I expected any field across the film to clear ions out faster, since a pull in either direction should shorten the wait. The model is a doubly charged oxygen ion in 20 nm of tantalum oxide at 400 K, starting 5 nm from the near face, drifting and diffusing until it first touches either face. So the mean time should have peaked at zero drop.

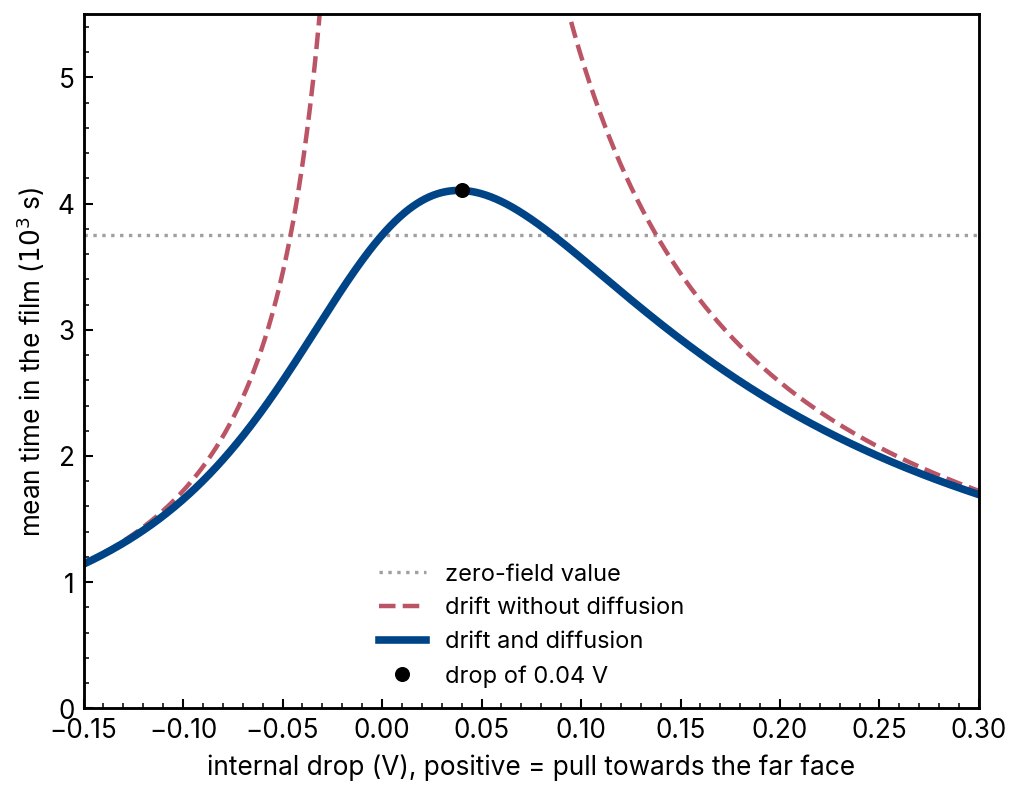

It doesn't. Where the blue curve crosses zero drop it is still climbing, and it tops out at the black dot. A weak pull towards the far face keeps the ion in the film *longer*.

Suspicion: the pull changes which exit the ion takes. With no field, the chance of leaving by the far face is 5/20 = 0.25, so most ions take the short way out. A pull to the right should send more of them on the long trip.

The dot itself can tell me how many. Diffusion has no preferred direction, so the mean displacement is drift velocity times mean time. With the assumed diffusion coefficient $D = 0.01$ nm²/s, the drift velocity at 0.04 V is

$$v = \frac{0.01 \times 0.08}{0.03447 \times 20} \approx 1.16\times10^{-3}\ \text{nm/s}.$$

Multiplied by the height of the dot, that is about 4.8 nm. The mean end point is then 9.8 nm, and since every ion ends at 0 or 20 nm, a fraction 0.49 leaves by the far face. The share has nearly doubled.

Is that enough to explain the rise? In pure diffusion, ions that leave by the near face take 2917 s on average, and those that leave by the far face 6250 s. If I keep those times and change only the shares:

$$0.51\times2917 + 0.49\times6250 \approx 4550\ \text{s}.$$

More than enough: the dot sits clearly below 4.55 on the axis. So the field does two things. It sends more ions the long way, and it shortens the average trip to a given face. My expectation contained only the second effect. For negative drops both effects shorten the stay, which is why the blue curve falls steadily to the left of zero.

To the right they compete, and the dotted line marks where they cancel. Follow it from zero drop to its second meeting with the blue curve: the mean time is the same as with no field at all. But putting that drop through the displacement sum gives a far-face share of about 0.7. Same average stay, mostly the opposite exit.

Note for later: a different $D$ would rescale all the times, but would move neither the peak nor that second crossing along the voltage axis. The starting point would. From mid-film neither exit is the short one, and the peak should go back to zero drop.